# Thickness of a high-voltage ion sheath: the Child-Langmuir law joined to the Bohm flux

An extraction electrode biased far below the plasma potential is separated from the plasma by a layer that contains positive ions and almost no electrons. The plasma fixes the ion current that enters this layer, and the voltage then fixes the layer's thickness. For an electrode at a voltage $V_0$ below the sheath edge and an electron temperature $T_e \ll V_0$, the result derived here is

$$
s=\frac{\sqrt2}{3}\,\lambda_{Ds}\left(\frac{2V_0}{T_e}\right)^{3/4},
\qquad
\lambda_{Ds}=\left(\frac{\varepsilon_0T_e}{e\,n_s}\right)^{1/2}.
$$

## Conventions and premises

SI units are used. $T_e$ is expressed in volts, so the thermal energy of the electrons is $eT_e$. The coordinate $x$ runs from the sheath edge at $x=0$ to the electrode at $x=s$. The potential is $\Phi(0)=0$ and $\Phi(s)=-V_0$. The positive quantity $\chi=-\Phi$ measures the voltage through which an ion has fallen. Primes denote derivatives with respect to $x$, and $n_s$ is the plasma density at the sheath edge.

The premises are:

1. The sheath is planar and steady. The electrode absorbs every ion that reaches it and emits no charged particles.
2. There is one ion species, of charge $+e$ and mass $M$, without thermal spread.
3. Ions neither collide nor are created inside the sheath.
4. The electron density inside the sheath is set to zero.
5. The electric field at the sheath edge is set to zero.
6. Ions cross the sheath edge at the Bohm speed $u_B=(eT_e/M)^{1/2}$, the marginal value of the Bohm criterion for cold ions and Boltzmann electrons. The current density is therefore $J_0=e n_s u_B$.
7. In the energy balance inside the sheath, the entry energy $eT_e/2$ is dropped against $e\chi$.

Premises 4 and 7 rest on $V_0\gg T_e$. Both are examined after the derivation.

## Step 1: one equation for the potential

Energy conservation for an ion gives

$$
\tfrac12Mu^2=e\chi
\quad\Rightarrow\quad
u=\left(\frac{2e\chi}{M}\right)^{1/2}.
$$

Without ionization the current density is the same at every $x$, so the ion density is $n_i=J_0/(eu)$. Poisson's equation is $\Phi''=-en_i/\varepsilon_0$. Since $\chi=-\Phi$, it becomes

$$
\chi''=\frac{J_0}{\varepsilon_0u}=a\,\chi^{-1/2},
\qquad
a=\frac{J_0}{\varepsilon_0}\left(\frac{M}{2e}\right)^{1/2}.
$$

## Step 2: first integration

Multiply by $\chi'$. The left side is then the derivative of $\tfrac12\chi'^2$, and the right side is the derivative of $2a\chi^{1/2}$. Integrating from the sheath edge, where $\chi=0$ and $\chi'=0$, gives

$$
\tfrac12\chi'^2=2a\,\chi^{1/2}
\quad\Rightarrow\quad
\chi'=2\sqrt a\,\chi^{1/4}.
$$

The positive root applies because $\chi$ rises from zero at the edge to $V_0$ at the electrode.

The zero-field condition also explains the term *space-charge-limited*. With an edge field of magnitude $E_0$, the first integral would be $\chi'^2=E_0^2+4a\chi^{1/2}$, and the thickness would be

$$
s=\int_0^{V_0}\frac{d\chi}{\left(E_0^2+4a\chi^{1/2}\right)^{1/2}} .
$$

At fixed $s$ and $V_0$, a larger $E_0^2$ requires a smaller $a$, hence a smaller current. The value $E_0=0$ gives the largest current in this family.

## Step 3: second integration

Separate the variables and integrate from the edge. The integrand $\chi^{-1/4}$ is singular at zero but integrable:

$$
\int_0^{\chi}\tilde\chi^{-1/4}\,d\tilde\chi=\tfrac43\chi^{3/4}=2\sqrt a\,x
\quad\Rightarrow\quad
\chi^{3/4}=\tfrac32\sqrt a\,x .
$$

Setting $\chi=V_0$ at $x=s$ and squaring gives $a=4V_0^{3/2}/(9s^2)$. Inserting the definition of $a$ yields the Child-Langmuir law:

$$
J_0=\frac49\,\varepsilon_0\left(\frac{2e}{M}\right)^{1/2}\frac{V_0^{3/2}}{s^2}.
$$

Dividing the solution at $x$ by its value at $s$ gives the potential, and one derivative gives the field $E=-\Phi'=\chi'$:

$$
\Phi(x)=-V_0\left(\frac xs\right)^{4/3},
\qquad
E(x)=\frac43\frac{V_0}{s}\left(\frac xs\right)^{1/3}.
$$

The field at the electrode is thus $4/3$ of the mean field $V_0/s$.

## Step 4: matching to the Bohm flux

The plasma delivers $J_0=en_su_B$. Equating this to the Child-Langmuir current gives

$$
e n_s\left(\frac{eT_e}{M}\right)^{1/2}
=\frac49\,\varepsilon_0\left(\frac{2e}{M}\right)^{1/2}\frac{V_0^{3/2}}{s^2}.
$$

The factor $(e/M)^{1/2}$ cancels. Solving for $s^2$ and using $\varepsilon_0/(en_s)=\lambda_{Ds}^2/T_e$,

$$
s^2=\frac{4\sqrt2}{9}\,\frac{\varepsilon_0V_0^{3/2}}{e n_sT_e^{1/2}}
=\frac{4\sqrt2}{9}\,\lambda_{Ds}^2\left(\frac{V_0}{T_e}\right)^{3/2}
=\frac29\,\lambda_{Ds}^2\left(\frac{2V_0}{T_e}\right)^{3/2}.
$$

The last form uses $4\sqrt2=2\cdot2^{3/2}$. Its positive square root is

$$
\boxed{\,s=\frac{\sqrt2}{3}\,\lambda_{Ds}\left(\frac{2V_0}{T_e}\right)^{3/4}\,}
$$

Three consequences follow:

- At fixed $n_s$ and $T_e$, the current does not depend on the voltage, while the thickness grows as $V_0^{3/4}$. Doubling the voltage multiplies $s$ by 1.68.
- At fixed $V_0$ and $T_e$, the thickness scales as $n_s^{-1/2}$.
- The ion mass affects the current but not the thickness.

## Step 5: what the condition $V_0\gg T_e$ does

**Entry energy.** Premise 7 can be removed while the other premises stay. Let $\eta=\chi/T_e$ and $\xi=x/\lambda_{Ds}$. Energy conservation now reads $u^2=u_B^2(1+2\eta)$, so $n_i=n_s(1+2\eta)^{-1/2}$. Poisson's equation and its first integral become

$$
\frac{d^2\eta}{d\xi^2}=(1+2\eta)^{-1/2},
\qquad
\frac12\left(\frac{d\eta}{d\xi}\right)^2=(1+2\eta)^{1/2}-1 .
$$

Define $v$ by $v^2=(1+2\eta)^{1/2}-1$. Then $d\eta=2v(1+v^2)\,dv$ and $d\eta/d\xi=\sqrt2\,v$, so that

$$
d\xi=\sqrt2\,(1+v^2)\,dv
\quad\Rightarrow\quad
\xi=\frac{\sqrt2}{3}\,v\,(v^2+3).
$$

With $w=(1+2V_0/T_e)^{1/2}$, the thickness including the entry energy is

$$
s_B=\frac{\sqrt2}{3}\,\lambda_{Ds}\,(w-1)^{1/2}(w+2).
$$

Since $2V_0/T_e=w^2-1$, the ratio to the boxed result is

$$
\frac{s_B}{s}=\frac{w+2}{(w-1)^{1/4}(w+1)^{3/4}}
=1+\frac{3}{2w}+O(w^{-2}).
$$

It tends to 1 as $V_0/T_e\to\infty$. The boxed formula is therefore the leading term of the electron-free sheath with Bohm entry.

**Electrons.** Suppose the electrons follow the Boltzmann relation $n_e=n_se^{-\eta}$. In the Child-Langmuir solution matched to the Bohm flux, the ion density is $n_i=n_s(2\eta)^{-1/2}$, and hence

$$
\frac{n_e}{n_i}=(2\eta)^{1/2}e^{-\eta}.
$$

The logarithmic derivative of this ratio is $1/(2\eta)-1$, so the ratio falls for $\eta>1/2$. From the potential profile, the region with $\eta<\eta_1$ occupies the fraction

$$
\frac{x_1}{s}=\left(\frac{\eta_1T_e}{V_0}\right)^{3/4}
$$

of the sheath. For any fixed $\eta_1$ this fraction tends to zero as $V_0/T_e\to\infty$. The part of the sheath where premise 4 is violated by more than a chosen density ratio thus shrinks relative to the whole.

## Numerical illustration: extraction from a hydrogen ion source

A planar extraction electrode is held 1 kV below the sheath edge of a hydrogen plasma. The model takes all ions to be H⁺, with the proton mass. It uses an assumed electron temperature of 4 V and an assumed sheath-edge density of 10¹⁷ m⁻³. The voltage ratio is $V_0/T_e=$ 250.

| Quantity | Formula | Value |
|---|---|---|
| Debye length at the edge | $(\varepsilon_0T_e/en_s)^{1/2}$ | 47.0 µm |
| Sheath thickness | $(\sqrt2/3)\lambda_{Ds}(2V_0/T_e)^{3/4}$ | 2.34 mm |
| Bohm speed | $(eT_e/M)^{1/2}$ | 1.96 × 10⁴ m/s |
| Ion current density | $en_su_B$ | 314 A/m² |
| Field at the electrode | $4V_0/(3s)$ | 5.69 × 10⁵ V/m |

The sheath is 49.8 Debye lengths thick. Inserting this thickness into the Child-Langmuir law returns a current density of 314 A/m², equal to the Bohm value as the matching requires.

Keeping the entry energy gives $s_B=$ 2.50 mm, which exceeds $s$ by 6.63 %. For the electrons, choose $\eta_1=$ 5. The region below this value fills 5.32 % of the sheath thickness, and beyond it the Boltzmann electron density is at most 2.13 % of the ion density.

The thickness with the entry energy lies above the boxed result at every voltage shown, and the relative gap between the two curves closes as $V_0$ grows. Plotted are $s_B$ and $s$ against $V_0$ on logarithmic axes, with $T_e$ fixed at 4 V and $n_s$ at 10¹⁷ m⁻³.

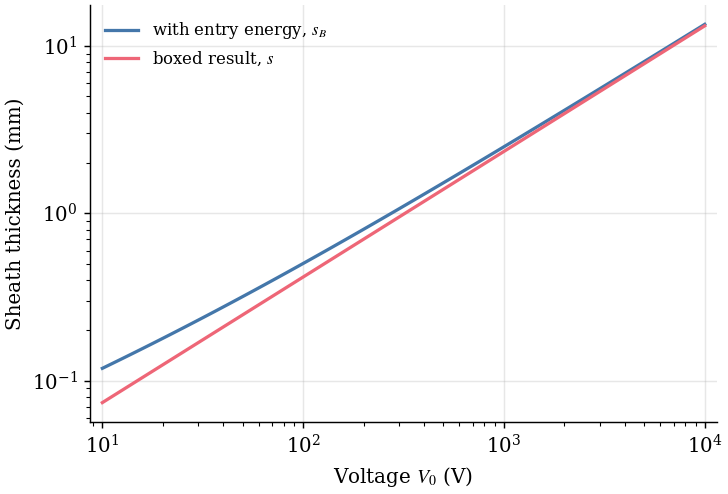

For this model source, the extraction voltage is therefore dropped across a layer of 2.34 mm, within the stated premises.